DRUDE ELLIPTICITY OF A THIN TRANSITION LAYER: A TWO-SLAB MODEL

1. Claim and conventions

Vacuum fills z < 0, a layer with permittivity ε(z) fills 0 < z < D, and a substrate with permittivity εₛ > 1 fills z > D. All media are isotropic, nonmagnetic and lossless. Light of vacuum wavelength λ arrives from the vacuum at the Brewster angle θ of the bare substrate, tan θ = √εₛ.

Write k₀ = 2π/λ and ρ = rₚ/rₛ. To first order in D/λ,

  |Im ρ| = (π/λ) · √(1 + εₛ)/(εₛ − 1) · |J|,
  J = ∫₀ᴰ (ε − 1)(ε − εₛ)/ε dz.

The smallest stack that has a grading consists of two uniform slabs. Its reflection amplitudes follow in closed form for finite thickness. Their slope at zero thickness is the claim with J as a sum of two terms.

Conventions:
- Time factor exp(−iωt); z points into the substrate; the plane of incidence is xz.
- rₛ is the ratio of reflected to incident E_y.
- rₚ is the ratio of reflected to incident H_y. Defining rₚ by electric fields with the opposite sign changes the sign of ρ and leaves |Im ρ| as it is.
- S = sin θ and C = cos θ, so at the Brewster angle S² = εₛ/(1 + εₛ) and C² = 1/(1 + εₛ).

2. Field equations

All fields carry the factor exp(ik₀Sx). Let Z₀ = √(μ₀/ε₀), and let a prime mean d/dz.

p polarisation, with f = H_y and g = E_x/Z₀:
  f′ = ik₀ ε g,  g′ = ik₀ (1 − S²/ε) f.

s polarisation, with f = E_y and g = −Z₀H_x:
  f′ = ik₀ g,  g′ = ik₀ (ε − S²) f.

In both cases f and g are tangential field components, hence continuous at each interface.

Define q = √(ε − S²), and the admittance Y = q/ε for p, Y = q for s. Both pairs of equations then read

  f′ = ik₀ (q/Y) g,  g′ = ik₀ qY f.

In a uniform slab of thickness d, with φ = k₀qd, stepping back from its lower to its upper face gives

  f_up = cos φ · f_low − (i/Y) sin φ · g_low,
  g_up = cos φ · g_low − iY sin φ · f_low.

In the vacuum q = C, so Y₀ = C for both polarisations. At z = 0,

  f = 1 + r,  g = C(1 − r),  hence r = (Cf − g)/(Cf + g).

The substrate carries a wave travelling to larger z, so g = Yₛf at z = D.

3. Two slabs in closed form

Slab 1 (ε₁, d₁) touches the vacuum and slab 2 (ε₂, d₂) touches the substrate. Both have ε > S², so q₁ and q₂ are real. Put Tⱼ = tan φⱼ, with cos φⱼ ≠ 0.

Start from f = 1, g = Yₛ at the substrate, step back through slab 2 and then slab 1, and divide by cos φ₁ cos φ₂:

  U = 1 − iYₛ(T₁/Y₁ + T₂/Y₂) − T₁T₂ Y₂/Y₁,
  V = Yₛ − i(Y₁T₁ + Y₂T₂) − T₁T₂ YₛY₁/Y₂,
  r = (CU − V)/(CU + V).

This one formula serves both polarisations.

At the Brewster angle the substrate has

  qₛ² = εₛ − εₛ/(1 + εₛ) = εₛ²/(1 + εₛ),  so qₛ = εₛC.

For p this gives Yₛ = qₛ/εₛ = C. Vacuum and substrate have equal p admittances, so the bare interface has rₚ = 0. For s, Yₛ = εₛC, and the bare interface has

  rₛ⁰ = (C − εₛC)/(C + εₛC) = −(εₛ − 1)/(εₛ + 1).

With the relative p admittance yⱼ = qⱼ/(εⱼC) the p amplitude becomes

  rₚ = N/M,
  N = −i[T₁(1/y₁ − y₁) + T₂(1/y₂ − y₂)] − T₁T₂(y₂/y₁ − y₁/y₂),
  M = 2 − i[T₁(1/y₁ + y₁) + T₂(1/y₂ + y₂)] − T₁T₂(y₂/y₁ + y₁/y₂).

4. Where the Drude factor comes from

Insert S² and C² into y²:

  y² = (ε − S²)/(ε²C²) = [ε(1 + εₛ) − εₛ]/ε².

Therefore

  1 − y² = [ε² − ε(1 + εₛ) + εₛ]/ε² = (ε − 1)(ε − εₛ)/ε².

This identity contains no expansion in thickness. For a single slab (T₂ = 0, index 1 dropped) it gives

  rₚ = −i T (ε − 1)(ε − εₛ)/ε² / [2y − i(1 + y²)T].

The real part of the denominator is 2y > 0. With T ≠ 0, rₚ thus vanishes if and only if the slab equals the vacuum or the substrate. The two zeros of the Drude integrand are zeros of the finite-thickness amplitude.

5. The thin limit

For small thickness Tⱼ → k₀qⱼdⱼ. The T₁T₂ terms are of second order, and M → 2. So

  rₚ → −(i/2) k₀ Σⱼ qⱼdⱼ(1 − yⱼ²)/yⱼ.

Since qⱼ/yⱼ = εⱼC,

  rₚ → −(i/2) k₀C Σⱼ dⱼ(εⱼ − 1)(εⱼ − εₛ)/εⱼ = −i(π/λ) C J.

rₚ has no zeroth-order term, so the first-order term of ρ needs rₛ at zeroth order alone. Dividing by rₛ⁰ and using C(εₛ + 1) = √(1 + εₛ),

  ρ → i(π/λ) · √(1 + εₛ)/(εₛ − 1) · J.

This is the claim, with the sign that belongs to the stated conventions.

Next order. Scale all thicknesses together by x. Because i tan φ = tanh(iφ), the thickness enters ρ through ix with real coefficients. Hence Im ρ is odd in x and Re ρ is even:
- Re ρ starts at second order.
- The correction to Im ρ starts at third order, so the relative correction to the Drude value starts at second order.

Meaning of the number. Let the incident light have equal s and p amplitudes, in phase. To first order the reflected p and s amplitudes have the imaginary ratio ρ. The reflected ellipse then has its axes along the s and p directions, with axis ratio |Im ρ|.

6. Numbers: a graded polishing layer

Model: a transparent window with a polishing layer of total thickness D = 2 nm, lit at λ = 193 nm. The permittivities are assumed: εₛ = 2.25 for the substrate, ε₁ = 1.6 for the outer slab, ε₂ = 2.0 for the inner slab. The slabs are taken equally thick, d₁ = d₂ = D/2. The results belong to this model.

Angle: θ = 56.31 degrees.

  quantity       outer slab      inner slab
  q              0.9527           1.144
  y              1.073           1.031
  φ (radian)     0.03102         0.03723
  (ε−1)(ε−εₛ)/ε  −0.2437         −0.1250

Both integrand values are negative, because both permittivities lie between 1 and εₛ. The sum is J = −0.3688 nm. The prefactor (π/λ)√(1 + εₛ)/(εₛ − 1) is 0.02348 per nm.

The closed form of section 3 and the Drude formula give, for the same pair of permittivities at three total thicknesses:

  D (nm)      |Im ρ| closed form   |Im ρ| Drude     relative difference (percent)
  2        0.0086548            0.0086568        0.023
  1        0.0043281            0.0043284        0.0057
  0.500       0.0021642            0.0021642        0.0014

The relative difference falls at each halving. At the full thickness |Re ρ| = 2.45 × 10⁻⁴, which is smaller than |Im ρ|.

The thin limit of section 5 replaces the closed form by its tangent at zero thickness. The figure shows |Im ρ| from both expressions, and |Re ρ| from the closed form, against the total thickness D of two equally thick slabs, with λ = 193 nm, εₛ = 2.25, ε₁ = 1.6 and ε₂ = 2.0 held fixed. The closed form of |Im ρ| leaves the origin along the Drude line and drops below it in thicker layers, while |Re ρ| starts with zero slope.

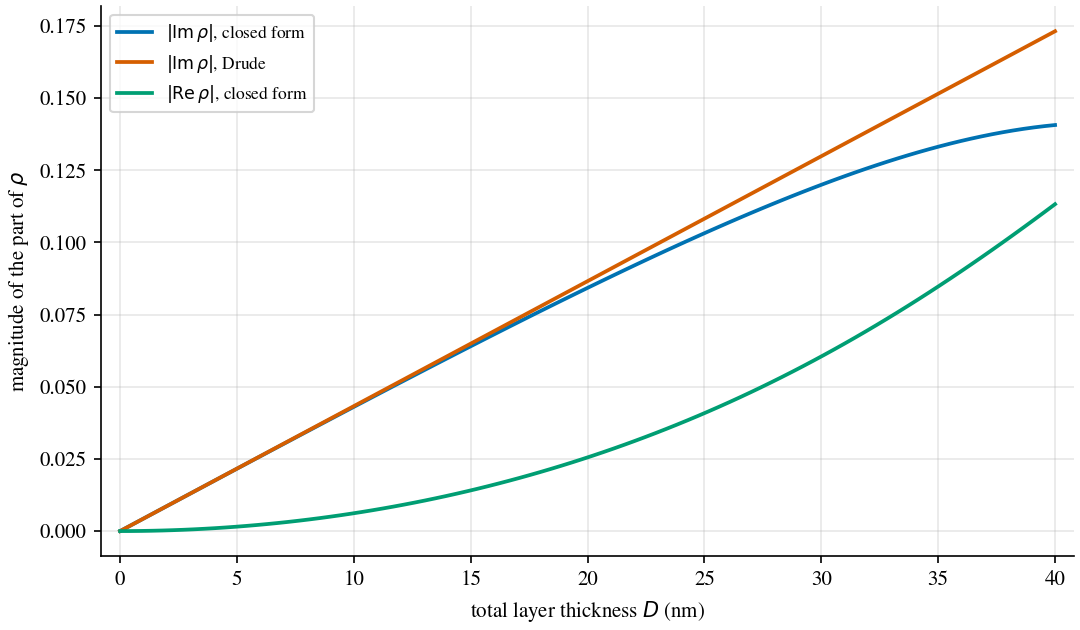

7. Comparison with the general statement

Take any piecewise continuous ε(z) that is bounded and stays above a positive constant. Use the p equations of section 2 and define

  a = f − g/C,  b = f + g/C,  so that rₚ = a/b at z = 0.

At the Brewster angle the substrate imposes a = 0 at z = D. Normalise b = 2 there, so f = g/C = 1 at that face. The field equations give

  a′ = ik₀[εC(g/C) − (1 − S²/ε)f/C].

Within the layer f and g/C depart from 1 by terms of order k₀D. Integrating from D back to 0, to first order,

  a(0) = −ik₀C ∫₀ᴰ [ε − (1 − S²/ε)/C²] dz.

With S² and C² inserted, the bracket is

  ε − 1 − εₛ + εₛ/ε = (ε − 1)(ε − εₛ)/ε.

Hence rₚ = a(0)/2 = −i(π/λ)CJ. The sum over two slabs has become the integral, and nothing else has changed.

A linear ramp. Let ε rise linearly from α at the vacuum side to β at the substrate side. Changing the variable from z to ε gives

  J = D[(α + β)/2 − 1 − εₛ + εₛ ln(β/α)/(β − α)].

Assume α = 1.4 and β = 2.2. The two slabs of section 6 then carry the mean permittivities of the two halves of the ramp.

  profile       J (nm)          |Im ρ| Drude
  two slabs     −0.3688        0.008657
  linear ramp   −0.3576        0.008395

Both profiles have the same mean of ε, so they differ through the mean of 1/ε. The function 1/ε is convex. Replacing each half of the ramp by its mean permittivity therefore lowers the mean of 1/ε, which makes J more negative. The two-slab value of |J| is the larger one, as the table shows.

Choice of angle. One may instead define the angle by Re ρ = 0. The bare rₚ vanishes where C²εₛ² = εₛ − 1 + C². This condition is linear in C² with slope εₛ² − 1 ≠ 0, so the zero is simple. At the bare Brewster angle Re ρ is of second order in D, so the angle with Re ρ = 0 lies a second-order shift away. The bare ρ is real at each angle, so Im ρ and its slope in angle are of first order. The shift thus changes Im ρ at third order, and the Drude formula holds for both definitions.

8. What the ellipticity leaves open

(a) Order of the slabs.
J is a sum, so exchanging the two slabs leaves the Drude value unchanged. In the closed form the term T₁T₂(y₂/y₁ − y₁/y₂) of N changes sign, which acts on rₚ at second order. For the model of section 6:

  order                 |Im ρ|        Re ρ
  lower ε outside       0.0086548     2.45 × 10⁻⁴
  higher ε outside      0.0086526     4.89 × 10⁻⁴

(b) Two equivalent single slabs.
Replace the graded layer by one uniform slab of the same D and the same J. Its permittivity obeys

  ε − 1 − εₛ + εₛ/ε = J/D,
  ε² − (1 + εₛ + J/D)ε + εₛ = 0.

The product of the roots is εₛ. If ε is a solution, so is εₛ/ε. Here the roots are 1.217 and 1.848. The first-order ellipticity does not distinguish them.

(c) A lower bound on thickness.
Suppose 1 ≤ ε ≤ εₛ throughout the layer. The function ε − 1 − εₛ + εₛ/ε has derivative 1 − εₛ/ε², so its minimum lies at ε = √εₛ and equals −(√εₛ − 1)². It is zero at both ends of the interval. Therefore

  |J| ≤ D(√εₛ − 1)²,  D ≥ |J|/(√εₛ − 1)².

For the two-slab value of J this gives D ≥ 1.48 nm. The actual D of the model satisfies the bound.

(d) A layer pair with zero first-order ellipticity.
Keep the outer slab, and replace the inner one by a denser slab of assumed permittivity ε₃ = 2.5, which exceeds εₛ. Its integrand is positive. The two contributions cancel if

  d₃ = −d₁ · [(ε₁ − 1)(ε₁ − εₛ)/ε₁] / [(ε₃ − 1)(ε₃ − εₛ)/ε₃].

The result is d₃ = 1.625 nm. The closed form then leaves |Im ρ| = 4.8 × 10⁻⁵, less than a tenth of the value for the graded layer of section 6. A zero of J therefore does not imply a bare surface.

9. Exercises with solutions

Exercise 1. A uniform slab with 1 ≤ ε ≤ εₛ has fixed D. Find the largest first-order |Im ρ|.

Solution. By 8(c) the maximum lies at ε = √εₛ. Put n = √εₛ. Then

  |Im ρ|max = (πD/λ) √(1 + n²) (n − 1)²/(n² − 1)
      = (πD/λ) √(1 + n²) (n − 1)/(n + 1).

For the D, λ and εₛ of section 6 this is 0.01174.

Exercise 2. Show that the equivalence ε ↔ εₛ/ε of 8(b) does not extend to the finite-thickness amplitude of a single slab.

Solution. From section 4, y² = 1 − F/ε with F = ε − 1 − εₛ + εₛ/ε. The two slabs share F but have different ε, so for F ≠ 0 they have different y. Expand the single-slab amplitude to second order in T:

  rₚ = −iT(1 − y²)/(2y) + T²(1 − y⁴)/(4y²).

With T → k₀qd and q = yεC, the second-order term is

  k₀²d²C² ε²(1 − y⁴)/4 = k₀²d²C² F(2ε − F)/4.

For F ≠ 0 it takes different values for the two permittivities. The slabs share the first-order term and differ at second order.